# Burn-in of a Weibull population without a common time scale

**The statement.** Let the time to breakdown of each device follow a Weibull law with slope $\beta>0$ and scale $\eta$. After a burn-in equivalent to a use time $t_b$, a survivor fails within a further use time $t$ with probability

$$P_0=1-\exp\left[-\frac{(t_b+t)^\beta-t_b^\beta}{\eta^\beta}\right].\tag{1}$$

For $t>0$ and $t_b>0$, burn-in lowers this probability if $\beta<1$, leaves it unchanged if $\beta=1$ and raises it if $\beta>1$. The assumption to be dropped is that all devices have the same scale. A subscript 0 marks a quantity computed with that assumption in force.

## Where the common scale enters

**At "equivalent to a use time".** A device is the whole gate oxide of one die, and its failure is its first breakdown. Four premises hold throughout. The use conditions are constant in time. A burn-in of duration $t_s$ advances the age of every device by $t_b=At_s$, with one acceleration factor $A$. The test after burn-in removes every broken device and no other. The slope $\beta$ is the same for all devices, in burn-in and in use.

Ages $\tau$ are counted in use time from the start of burn-in. The reduced age $u$ and three of its values are defined by

$$u(\tau)=(\tau/\eta)^\beta,\qquad u_b=u(t_b),\qquad u_t=u(t),\qquad u_e=u(t_b+t).\tag{2}$$

Thus $u_b$ belongs to the end of burn-in, $u_e$ to the end of service after burn-in, and $u_t$ to the end of service without burn-in.

**At "a survivor".** Let $S(\tau)$ be the fraction of the starting population that is intact at age $\tau$, and let $h=-d\ln S/d\tau$ be its hazard rate. The devices intact at $t_b+t$ are a subset of those intact at $t_b$. The conditional failure probability $P$ therefore obeys $1-P=S(t_b+t)/S(t_b)$, or

$$H\equiv-\ln(1-P)=\int_{t_b}^{t_b+t}h(\tau)\,d\tau.\tag{3}$$

Without burn-in, the probability of failing in the same service time is $F=1-S(t)$. Define the burn-in penalty as

$$D\equiv\ln\frac{1-F}{1-P}=\int_0^t\left[h(t_b+\tau)-h(\tau)\right]d\tau.\tag{4}$$

Burn-in raises the failure probability when $D>0$ and lowers it when $D<0$. Equations (3) and (4) do not depend on the form of $S$.

**At "a Weibull law".** The law says that one device survives to age $\tau$ with probability $e^{-u}$. Equations (3) and (4), however, need the surviving fraction of the population. Setting $S=e^{-u}$ identifies the two, and this is the step at which the common scale enters. It gives

$$h_0=\frac{\beta\tau^{\beta-1}}{\eta^\beta},\qquad H_0=u_e-u_b,\qquad D_0=u_e-u_b-u_t.\tag{5}$$

The second relation is (1). The rate $h_0$ falls with age for $\beta<1$, is constant for $\beta=1$ and rises for $\beta>1$. By (4), $D_0$ has the sign of $\beta-1$, which proves the three cases of the statement.

**At "scale $\eta$".** Now give each device its own scale $\eta_i$, fixed at manufacture, and let angle brackets denote averages over the starting population. The symbol $\eta$ in (1) and (2) then needs a definition. Choose

$$\eta^{-\beta}=\langle\eta_i^{-\beta}\rangle,\qquad z=(\eta/\eta_i)^\beta.\tag{6}$$

A device with factor $z$ has the hazard rate $zh_0$ and survives with probability $e^{-zu}$, so a large $z$ means a weak device. By construction $\langle z\rangle=1$. Write $\theta=\langle(z-1)^2\rangle$ for the variance and $\kappa=\langle(z-1)^3\rangle$ for the third central moment, and assume that $\theta>0$ and that the fourth moment is finite. The surviving fraction is

$$S=\langle e^{-zu}\rangle.\tag{7}$$

Since $S=1-u+O(u^2)$, the choice (6) makes the single Weibull law agree with the population at early ages. Any other choice multiplies $u$ by a constant different from 1, and leaves an error in (1) of the same order as the probability itself.

**At "a survivor", again.** By Bayes' theorem, the distribution of $z$ among the devices intact at reduced age $u$ is the starting distribution weighted by $e^{-zu}$. The average of a function $g(z)$ over those devices is

$$\langle g\rangle_u=\frac{\langle g\,e^{-zu}\rangle}{\langle e^{-zu}\rangle}.\tag{8}$$

Inserting (7) into the ratio of surviving fractions gives

$$1-P=\left\langle e^{-z(u_e-u_b)}\right\rangle_{u_b}.\tag{9}$$

Burn-in appears here in two places. In the exponent it ages each device, which then accumulates $z(u_e-u_b)$ in service instead of $zu_t$. In the weight it selects, by removing weak devices more often than strong ones. With a common scale, $z=1$ and the weight cancels. Equation (1) therefore contains the ageing and none of the selection.

## The first correction

**How fast the survivors improve.** Let $m(u)=\langle z\rangle_u$ be the mean factor of the survivors and $v(u)$ its variance among them. Differentiating (8) gives

$$\frac{d\langle g\rangle_u}{du}=-\langle zg\rangle_u+\langle z\rangle_u\langle g\rangle_u.$$

Applying this to $g=z$ and $g=z^2$ yields

$$m'=-v,\qquad m''=\langle(z-m)^3\rangle_u.\tag{10}$$

The weight $e^{-zu}$ is positive, so a starting population with a spread retains one, and $v>0$. Hence $m$ decreases strictly from $m(0)=1$. At $u=0$ the two derivatives in (10) are $-\theta$ and $\kappa$. The finite fourth moment keeps the third derivative bounded near $u=0$, and Taylor's theorem gives

$$m(u)=1-\theta u+\tfrac12\kappa u^2+O(u^3).\tag{11}$$

**From the survivors to the probability.** Define the cumulative hazard of the population, $K(u)=-\ln\langle e^{-zu}\rangle$. Its derivative is $m$, so

$$h=m\,h_0,\qquad H=K(u_e)-K(u_b),\qquad D=K(u_e)-K(u_b)-K(u_t).\tag{12}$$

Integrating (11) from $u_b$ to $u_e$ and taking out the factor $H_0=u_e-u_b$ gives

$$\frac{H}{H_0}=1-\frac{\theta}{2}(u_e+u_b)+\frac{\kappa}{6}\left(u_e^2+u_eu_b+u_b^2\right)+O(u_e^3).\tag{13}$$

The term in $\theta$ is the first correction. Substituting into $P=1-e^{-H}$ turns it into

$$P=P_0-(1-P_0)\,\frac{\theta}{2}\,\frac{(t_b+t)^{2\beta}-t_b^{2\beta}}{\eta^{2\beta}}+O(u_e^3).\tag{14}$$

The expansion is in the reduced age at a fixed distribution of $z$, so $\theta$ itself need not be small. At this order the distribution enters through its variance alone. The sign holds beyond the expansion: $m<1$ for $u>0$ implies $H<H_0$, so (1), with $\eta$ defined by (6), is an upper bound on $P$.

**What the correction is made of.** The relative reduction in (13) splits as

$$\frac{\theta}{2}(u_e+u_b)=\theta u_b+\frac{\theta}{2}(u_e-u_b).\tag{15}$$

By (11), the first part is the drop in the mean factor achieved by the end of burn-in. The second is the further drop during service, averaged over the interval of reduced age. It remains when $t_b=0$, because weak devices also leave the population by failing in use. The benefit of burn-in must therefore be judged from $D$, in which $F$ is corrected along with $P$.

**At "leaves it unchanged".** Integrating (11) from zero gives $K=u-\theta u^2/2+O(u^3)$, and (12) then gives

$$D=D_0-\frac{\theta}{2}\left(u_e^2-u_b^2-u_t^2\right)+O(u_e^3).\tag{16}$$

At $\beta=1$, $u_e=u_b+u_t$ and $D_0$ vanishes, so the correction is the leading term:

$$D=-\theta u_bu_t+O(u_e^3).$$

Burn-in now helps, since selection acts and there is no ageing to oppose it. This conclusion also holds beyond the expansion. For $\beta\le1$, the rate $h=mh_0$ is the product of a strictly decreasing positive function and a non-increasing positive one, so (4) gives $D<0$ for all $t,t_b>0$. The first case of the statement survives the spread, and the second changes into a benefit.

**Where the dividing slope moves.** Put $r=t_b/t$, and hold $r$, $u_t$ and the distribution of $z$ fixed while $\beta$ varies. Equation (16) becomes

$$\frac{D}{u_t}=(1+r)^\beta-r^\beta-1-\frac{\theta u_t}{2}\left[(1+r)^{2\beta}-r^{2\beta}-1\right]+O(u_t^2).$$

Near $\beta=1$ the first three terms equal $(\beta-1)[(1+r)\ln(1+r)-r\ln r]$ to first order, and the term in $\theta$ equals $-\theta u_tr$ to lowest order. The penalty vanishes at the slope $\beta_*$ given by

$$\beta_*-1=\frac{\theta u_t\,r}{(1+r)\ln(1+r)-r\ln r}+O(u_t^2).\tag{17}$$

The denominator equals $\ln(1+r)+r\ln(1+1/r)$ and is positive. For small $u_t$ there is thus a band $1<\beta<\beta_*$ in which every device wears out and burn-in nevertheless lowers the failure probability of the population.

**At "raises it".** For $\beta>1$, ageing and selection compete. The logarithmic derivative of $h=mh_0$ is

$$\frac{d\ln h}{d\ln\tau}=\beta-1-\beta\,\frac{uv}{m}.$$

If $uv/m<1-1/\beta$ at all ages up to $t_b+t$, the hazard rate rises and (4) gives $D>0$.

A sufficient condition in terms of the variance follows from two inequalities, $\langle e^{-zu}\rangle\le1$ and $e^{-zu}\ge1-zu$. With $\langle z^2\rangle=1+\theta$ they give

$$m(u)\ge\langle ze^{-zu}\rangle\ge1-(1+\theta)u.$$

Write $D$ as the integral of $m$ from $u_t$ to $u_e$, minus its integral from $0$ to $u_b$. Using this lower bound in the first integral and $m\le1$ in the second gives

$$D\ge D_0-\frac{1+\theta}{2}\left(u_e^2-u_t^2\right).$$

Whatever the shape of the distribution, burn-in therefore raises the failure probability if

$$\theta<\theta_s\equiv\frac{2D_0}{u_e^2-u_t^2}-1.\tag{18}$$

**Why some such condition is needed.** Take the gamma density $k^kz^{k-1}e^{-kz}/\Gamma(k)$ with $k=1/\theta$, which has mean 1 and variance $\theta$. Euler's integral gives $S=(1+\theta u)^{-1/\theta}$, and hence

$$D=\frac1\theta\ln\frac{1+\theta u_e}{(1+\theta u_b)(1+\theta u_t)}.$$

The numerator of the fraction exceeds its denominator by $\theta(D_0-\theta u_bu_t)$. For this distribution, burn-in lowers the failure probability if and only if

$$\theta>\theta_g\equiv\frac{D_0}{u_bu_t}.\tag{19}$$

A sufficiently large variance can thus reverse the third case of the statement at any slope above 1.

## The size of the correction for a thin oxide

**Which variance counts.** Divide the oxide of a die into $N$ patches of equal area. Let patch $j$ contribute $z_ju/N$ to the cumulative hazard, where each $z_j$ has mean 1 and variance $\theta_1$, and let the patches break independently once their factors are given. The die fails with its first patch, so the contributions add and $z$ is the mean of the $z_j$. Statistically independent factors give $\theta=\theta_1/N$, while one factor shared by all patches gives $\theta=\theta_1$. By the Cauchy–Schwarz inequality no covariance exceeds $\theta_1$, so the shared factor produces the largest first correction for a given local spread. The model below takes this case.

**A model for the spread.** Consider intrinsic breakdown of an oxide of nominal thickness 2 nm, with slope $\beta$ = 1.5. The thickness is uniform within a die. From die to die it deviates by a Gaussian amount $\delta$ with zero mean and an assumed standard deviation $\sigma$ = 0.05 nm, which is 2.5 % of the thickness. At the use voltage the scale is taken to follow

$$\eta_i=\eta_n e^{\gamma\delta},$$

where $\eta_n$ is the scale at nominal thickness and the sensitivity is assumed to be $\gamma$ = 12 per nanometre. The model holds $\beta$ and $A$ independent of $\delta$. All results below belong to this model oxide.

Put $x=\delta/\sigma$ and $s=\beta\gamma\sigma$. The Gaussian average $\langle e^{-sx}\rangle=e^{s^2/2}$, inserted into (6), gives

$$\eta=\eta_n e^{-s^2/(2\beta)},\qquad z=e^{-sx-s^2/2}.\tag{20}$$

The same average gives $\langle z^n\rangle=e^{n(n-1)s^2/2}$, so all moments are finite, and

$$\theta=e^{s^2}-1,\qquad\kappa=\theta^2(\theta+3).$$

Here $s$ = 0.900, $\theta$ = 1.25 and $\kappa$ = 6.62. The standard deviation of the hazard rate among new devices exceeds its mean.

**The result before correction.** Take a service time of $t$ = 10 years and a burn-in equivalent to $t_b$ = 1 year. Assume that the population scale (6) at use conditions is $\eta$ = 1000 years. The reduced ages are then $u_b$ = 3.16 × 10⁻⁵, $u_t$ = 0.00100 and $u_e$ = 0.001154.

With a common scale, the failure probability is $F_0$ = 9.9950 × 10⁻⁴ without burn-in and $P_0$ = 0.0011214 after it. Burn-in raises it by 12.20 %, and the penalty is $D_0$ = 1.221 × 10⁻⁴.

**The correction in numbers.** The first correction in (13) reduces $H$ by 0.0740 %. By (14), it lowers the failure probability by 8.29 × 10⁻⁷. The next term of (13) restores a fraction 1.51 × 10⁻⁶ of $H_0$, which is less than a hundredth of the first correction. In the split (15), selection during burn-in supplies 5.3 % of the reduction, and selection during service supplies the rest.

For $\beta=3/2$, $u^2$ is proportional to $\tau^3$, and (16) takes the form

$$D=D_0-\frac{3\theta}{2}\,\frac{t_bt\,(t_b+t)}{\eta^3}+O(u_e^3).$$

The subtracted term is 2.06 × 10⁻⁷, or 0.169 % of $D_0$. With $\theta$ and $u_t$ held at their values for $\beta=3/2$, the dividing slope (17) moves above 1 by 3.72 × 10⁻⁴, less than a thousandth of the distance from 1 to the slope of the oxide.

**The same numbers without the expansion.** For the model, (7) and (20) give

$$K(u)=-\ln\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi}}\,\exp\left(-\frac{x^2}{2}-u\,e^{-sx-s^2/2}\right).\tag{21}$$

Quadrature of (21) yields $F$ = 9.9888 × 10⁻⁴ and $P$ = 0.0011206. Burn-in raises the failure probability by 12.19 %. The table compares the first-order reductions with the quadrature, for the spread above and for two further assumed spreads, at fixed $\eta$.

| $\sigma$ (nm) | $\theta$ | $1-H/H_0$, first order (%) | $1-H/H_0$, quadrature (%) | $1-D/D_0$, first order (%) | $1-D/D_0$, quadrature (%) |
|---|---|---|---|---|---|
| 0.025 | 0.224 | 0.0133 | 0.0133 | 0.0303 | 0.0303 |
| 0.05 | 1.25 | 0.0740 | 0.0738 | 0.169 | 0.168 |
| 0.1 | 24.5 | 1.45 | 1.27 | 3.32 | 2.78 |

The gap between first order and quadrature grows with $\sigma$, and the penalty stays positive in all three rows. For these times, (18) guarantees a positive penalty for any distribution with a variance below $\theta_s$ = 737. In the Gaussian thickness model that covers every $\sigma$ below $\sqrt{\ln(1+\theta_s)}/(\beta\gamma)$ = 0.143 nm. The gamma population reverses the sign at $\theta_g$ = 3860, more than a thousand times the variance of the model with $\sigma$ = 0.05 nm.

The slope $\beta$ is varied in the figure, which shows the thresholds (18) and (19) at fixed $t$ = 10 years, $t_b$ = 1 year and $\eta$ = 1000 years. Below $\theta_s$ burn-in raises the failure probability for any distribution, and above $\theta_g$ it lowers it for the gamma population. Both thresholds fall steeply as $\beta$ approaches 1, but the model oxide, at $\beta$ = 1.5 and $\theta$ = 1.25 where the two straight lines cross, lies far below them.

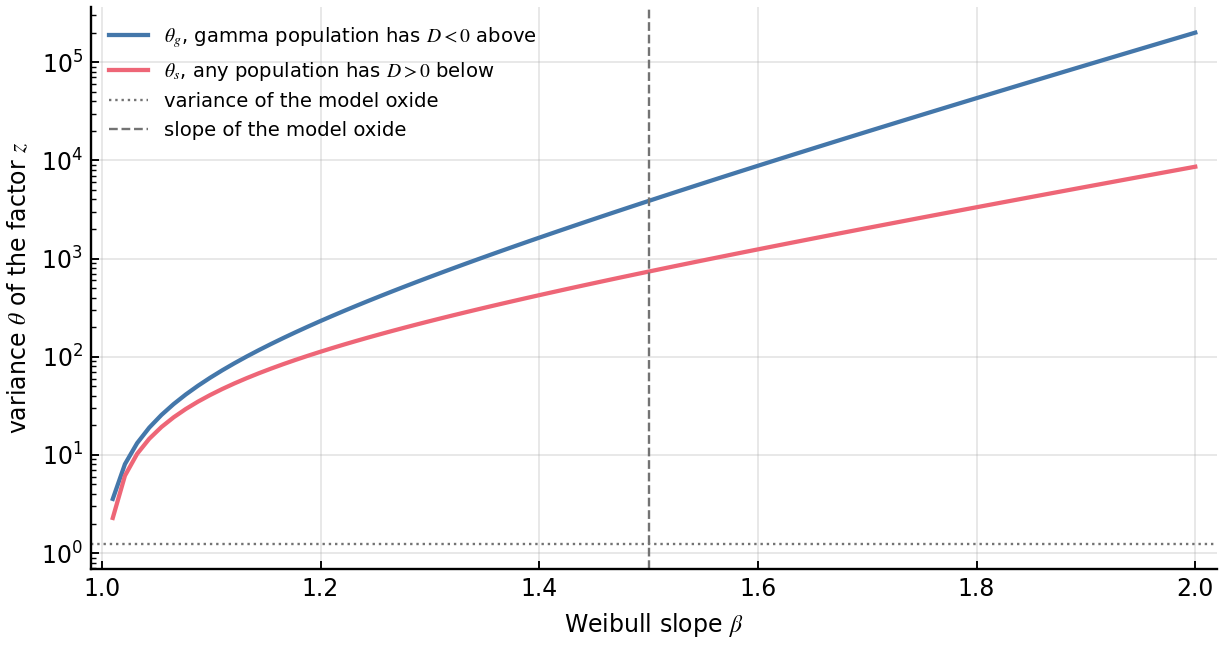

**At "scale $\eta$", when it is projected from stress.** The corrections above refer to the scale defined by (6). Return to $\sigma$ = 0.05 nm, and suppose that the stress samples all have the nominal thickness. Their projection to use gives $\eta_n$, which by (20) is 1310 years. Using it in (1) multiplies every reduced age by $e^{-s^2/2}$ = 0.667. The resulting $H$ is too low by 33.3 %, an error more than a hundred times the first correction.

**At "slope $\beta$", when it is read from stress data.** Suppose instead that the stress samples are whole devices drawn from the mixed population. Their Weibull plot is $\ln K$ against $\ln\tau$, and the common factor $A$ shifts it without changing its shape. Its local slope is

$$\beta_{\rm app}=\frac{d\ln K}{d\ln\tau}=\beta\,\frac{um}{K}=\beta\left[1-\frac{\theta u}{2}+O(u^2)\right].\tag{22}$$

Because $m$ decreases, $K>um$, and so $\beta_{\rm app}<\beta$ at every positive age. At $u=1$, where 51.0 % of the model population has failed, quadrature gives $\beta_{\rm app}$ = 1.17.

The tangent at that point defines a single Weibull law with cumulative hazard $K(1)\,u^{\beta_{\rm app}/\beta}$. Used in (3), it gives a value of $H$ that is 3.04 times the population's value. It also puts the relative penalty $D/K(u_t)$ at $(1+r)^{\beta_{\rm app}}-r^{\beta_{\rm app}}-1$ = 5.06 %, against 12.2 % from (21). In this model the tangent overstates the failure probability and understates the relative harm of burn-in, whereas (1), with the device slope and the scale (6), overstates the failure probability by 0.0738 %.